FANO LINE SHAPE OF A PHONON COUPLED TO AN ELECTRONIC CONTINUUM

STATEMENT

A phonon of bare frequency ω₀ is coupled by a real matrix element V to a continuum of electronic excitations with constant density ρ. Light reaches the phonon with real amplitude Tₚ and each continuum level with real amplitude Tₑ. The Stokes spectrum is then

I(ω) = ρTₑ² F(ε), F(ε) = (q + ε)²/(1 + ε²),

with

Γ = πρV²
δ = V²R
ε = (ω − ω₀ − δ)/Γ
q = (W + δ)/Γ, where W = VTₚ/Tₑ.

Here R is the principal-value integral of ρ(ω′)/(ω − ω′) over the continuum. For constant q the following holds.

(a) F vanishes at ε = −q, that is, at ω = ω₀ − W.
(b) For q ≠ 0, F has its maximum 1 + q² at ε = 1/q, that is, at ω = ω₀ + δ + Γ/q.
(c) F tends to 1 far from the line, so ρTₑ² is the plateau of the spectrum.

CONVENTIONS AND PREMISES

The Raman shift ω is a wavenumber, positive for Stokes scattering. The operator H is the excitation energy divided by hc, so V, W, Γ and δ are wavenumbers too, and ρ is a number of levels per unit wavenumber.

1. The crystal starts in its ground state. The scattering operator takes it to the state |T⟩ = Tₚ|p⟩ + Tₑ Σₖ|k⟩, where |p⟩ holds one phonon and |k⟩ one electronic excitation of frequency ωₖ. These states are orthonormal.

2. In this space

H = ω₀|p⟩⟨p| + Σₖ ωₖ|k⟩⟨k| + V Σₖ (|p⟩⟨k| + |k⟩⟨p|).

V and Tₑ are nonzero and the same for all k.

3. The levels ωₖ fill the interval from a to b evenly, with a < ω₀ < b. In the continuum limit ρ grows without bound while ρV², ρTₑ² and Tₚ stay fixed. The product ρVTₑ then stays fixed as well.

4. Factors that depend on the frequency of the scattered photon are held constant across the line and left out.

PROOF

Step 1. From the golden rule to a resolvent.

Let |m⟩ be the eigenstates of H with eigenvalues ωₘ. By the golden rule the spectrum is

I(ω) = Σₘ |⟨m|T⟩|² δ_D(ω − ωₘ),

where δ_D is the Dirac delta function. For η > 0, define

χ(ω + iη) = ⟨T|(ω + iη − H)⁻¹|T⟩.

Expansion in eigenstates gives

−(1/π) Im χ = Σₘ |⟨m|T⟩|² (η/π)/[(ω − ωₘ)² + η²].

Each term is a normalised Lorentzian that tends to the delta function as η → 0. The spectrum of the continuum is therefore −(1/π) Im χ, with the continuum limit taken first at fixed η and the limit η → 0 taken second.

Step 2. Solution of the coupled equations.

Set z = ω + iη and solve (z − H)|x⟩ = |T⟩. The components obey

(z − ω₀)xₚ − V Σₖ xₖ = Tₚ
(z − ωₖ)xₖ − Vxₚ = Tₑ.

The second equation gives

xₖ = (Tₑ + Vxₚ)/(z − ωₖ).

With g = Σₖ 1/(z − ωₖ), summation over k yields Σₖ xₖ = g(Tₑ + Vxₚ). Insertion into the first equation gives

xₚ = (Tₚ + VTₑg)/(z − ω₀ − V²g).

Since χ = ⟨T|x⟩ = Tₚxₚ + Tₑ Σₖ xₖ,

χ = Tₑ²g + (Tₚ + VTₑg)²/(z − ω₀ − V²g).

The first term is the response of the uncoupled continuum. In the second, the phonon is reached both directly and through the continuum, and its denominator contains the self-energy V²g.

Step 3. The continuum sum.

At fixed η the function 1/(z − ω′) is smooth on the real interval from a to b, so the sum divided by ρ converges to an integral:

g/ρ → ∫ₐᵇ dω′/(ω + iη − ω′) = ln(ω − a + iη) − ln(ω − b + iη),

with principal logarithms. For a < ω < b and η → 0 the first logarithm tends to ln(ω − a). The argument of the second approaches the negative real axis from above, so this logarithm tends to ln(b − ω) + iπ. Hence

g = R − iπρ, R = ρ ln[(ω − a)/(b − ω)].

The self-energy is V²g = δ − iΓ. Its real part shifts the phonon, and its imaginary part gives the phonon the half width Γ.

Step 4. Reduction to two parameters.

The denominator of the second term in χ becomes

ω − ω₀ − δ + iΓ = Γ(ε + i).

The numerator before squaring is

Tₚ + VTₑg = (Tₚ + VTₑR) − iπρVTₑ.

Because πρVTₑ = ΓTₑ/V and Tₚ + VTₑR = (Tₑ/V)(W + δ), this equals (ΓTₑ/V)(q − i). The prefactor of the second term is Γ²Tₑ²/(V²Γ) = πρTₑ². Therefore

χ = Tₑ²R + πρTₑ² [−i + (q − i)²/(ε + i)].

Multiplying numerator and denominator of the fraction by ε − i gives

(q² − 1 − 2iq)(ε − i)/(1 + ε²),

whose imaginary part is −(q² − 1 + 2qε)/(1 + ε²). Thus

I = −(1/π) Im χ = ρTₑ² [1 + (q² − 1 + 2qε)/(1 + ε²)].

Over the common denominator the bracket has the numerator 1 + ε² + q² − 1 + 2qε = (q + ε)². This proves the line-shape formula at every ω between a and b, with R taken at that ω.

Step 5. When q is constant.

Write a = ω₀ − rL and b = ω₀ + L with r > 0. At a fixed distance y = ω − ω₀ from the phonon,

R/ρ = ln[(rL + y)/(L − y)] → ln r as L → ∞.

In this wide-band limit R, δ and q do not depend on ω, and F becomes a function of ε with one fixed parameter. If the continuum extends farther above the phonon than below it, then r < 1 and δ is negative. If it extends equally far on both sides, then δ = 0 and q = W/Γ.

Step 6. Zero and maximum.

The numerator of F vanishes at ε = −q. Insertion of the definitions gives ω − ω₀ − δ = −W − δ, so ω = ω₀ − W. The shift δ has dropped out.

For the maximum, use the identity

(1 + q²)(1 + ε²) − (q + ε)² = (1 − qε)².

Division by 1 + ε² gives

1 + q² − F(ε) = (1 − qε)²/(1 + ε²) ≥ 0.

Thus F never exceeds 1 + q², and for q ≠ 0 it reaches this value at ε = 1/q and nowhere else. For q = 0 the line is a dip, F = ε²/(1 + ε²), which approaches 1 from below. Letting |ε| → ∞ in F proves (c). ∎

CONSEQUENCES

Origin of the zero. At ω = ω₀ − W the denominator of xₚ is

−W − V²g = −(V/Tₑ)(Tₚ + VTₑg).

Hence xₚ = −Tₑ/V and Tₑ + Vxₚ = 0. This sum is the numerator of every xₖ: the direct path to each continuum level is cancelled by the path through the phonon.

Sense of the asymmetry. The maximum lies at a distance Γ(q + 1/q) from the zero, measured towards larger ω. For q > 0 the dip is therefore on the low-frequency side of the peak, and for q < 0 on the high-frequency side. One half width above and below ε = 0 the intensities have the ratio

A = F(1)/F(−1) = [(q + 1)/(q − 1)]², for q ≠ 1.

Limit of a symmetric line. At fixed ε, F/q² → 1/(1 + ε²) as |q| → ∞. This is a Lorentzian of half width Γ at half maximum.

What a fit can determine. The curve depends on the plateau, Γ, ω₀ + δ and q. Since ω₀, δ and W enter through the two sums ω₀ + δ and W + δ, the line shape by itself cannot separate these three quantities.

Role of the laser. H contains no property of the incident light. A change of laser wavelength at fixed doping therefore leaves ω₀, δ and Γ unchanged and acts on the normalised line through Tₚ/Tₑ, hence through W and q.

ILLUSTRATION: BORON-DOPED SILICON AT THREE LASER WAVELENGTHS

Consider a model of p-type Si:B with 10²⁰ boron atoms per cm³. The compiled TO frequency of silicon, 517 cm⁻¹ (300 K; Ioffe Institute), serves as ω₀. The ground-state premise is kept. For this doping the half width is assumed to be Γ = 5 cm⁻¹, and the continuum is assumed to be flat from a = 100 cm⁻¹ to b = 1500 cm⁻¹.

With R taken at ω₀, the shift is

δ = (Γ/π) ln[(ω₀ − a)/(b − ω₀)] = −1.36 cm⁻¹.

The amplitudes follow from a model with one virtual electronic level of energy E₁, in which the resonant terms are kept. The laser photon has energy E = hc/λ, less than E₁. Scattering into the continuum passes through the virtual level once, so Tₑ = Aₑ/(E₁ − E). Scattering by the phonon has a second virtual state, reached after phonon emission, with energy E₁ + hcω₀. Thus

Tₚ = Aₚ/[(E₁ − E)(E₁ + hcω₀ − E)].

The numerators Aₑ and Aₚ are taken as independent of λ and include the signs from perturbation theory. The common factor cancels in the ratio:

hcW = Λ/(E₁ + hcω₀ − hc/λ), Λ = hcVAₚ/Aₑ.

E₁ is set equal to the compiled direct gap of silicon, 3.35 eV (Tiago 2004), and Λ = 0.0035 eV² is assumed. The formulas then give:

λ = 488 nm
W = 32.3 cm⁻¹, q = 6.19
zero at 484.7 cm⁻¹, maximum at 516.4 cm⁻¹
peak-to-plateau ratio 1 + q² = 39.3, asymmetry ratio A = 1.92

λ = 633 nm
W = 19.4 cm⁻¹, q = 3.61
zero at 497.6 cm⁻¹, maximum at 517.0 cm⁻¹
peak-to-plateau ratio 1 + q² = 14.0, asymmetry ratio A = 3.12

λ = 785 nm
W = 15.4 cm⁻¹, q = 2.80
zero at 501.6 cm⁻¹, maximum at 517.4 cm⁻¹
peak-to-plateau ratio 1 + q² = 8.86, asymmetry ratio A = 4.45

In this model a longer wavelength increases the distance of the photon energy from E₁ and lowers W. The parameter q falls, the zero moves up towards the phonon, and the line becomes more asymmetric, although the coupling V and the width Γ are the same at all three wavelengths.

F/(1 + q²), the line shape divided by its maximum, is plotted against the Raman shift for the three laser wavelengths, with ω₀ = 517 cm⁻¹, Γ = 5 cm⁻¹ and δ = −1.36 cm⁻¹ held fixed. As the wavelength increases, the peak stays almost in place, while its low-frequency flank becomes steeper and its high-frequency flank falls off more slowly.

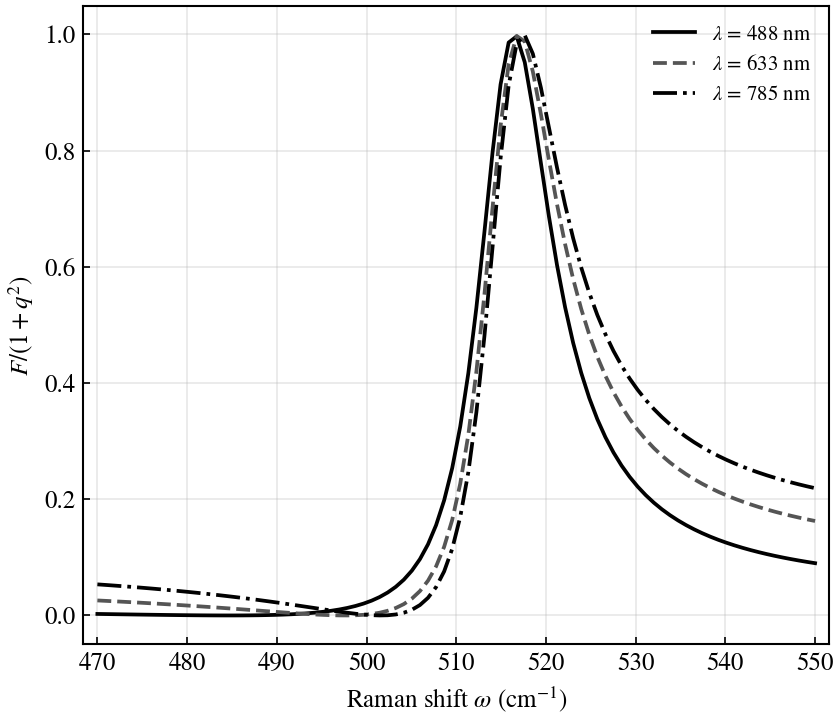

The assumed continuum has finite width, so R varies slightly across the line. Keeping this variation and locating the maximum numerically gives a distance between zero and maximum that agrees with Γ(q + 1/q) within one percent at both the shortest and the longest of the three wavelengths.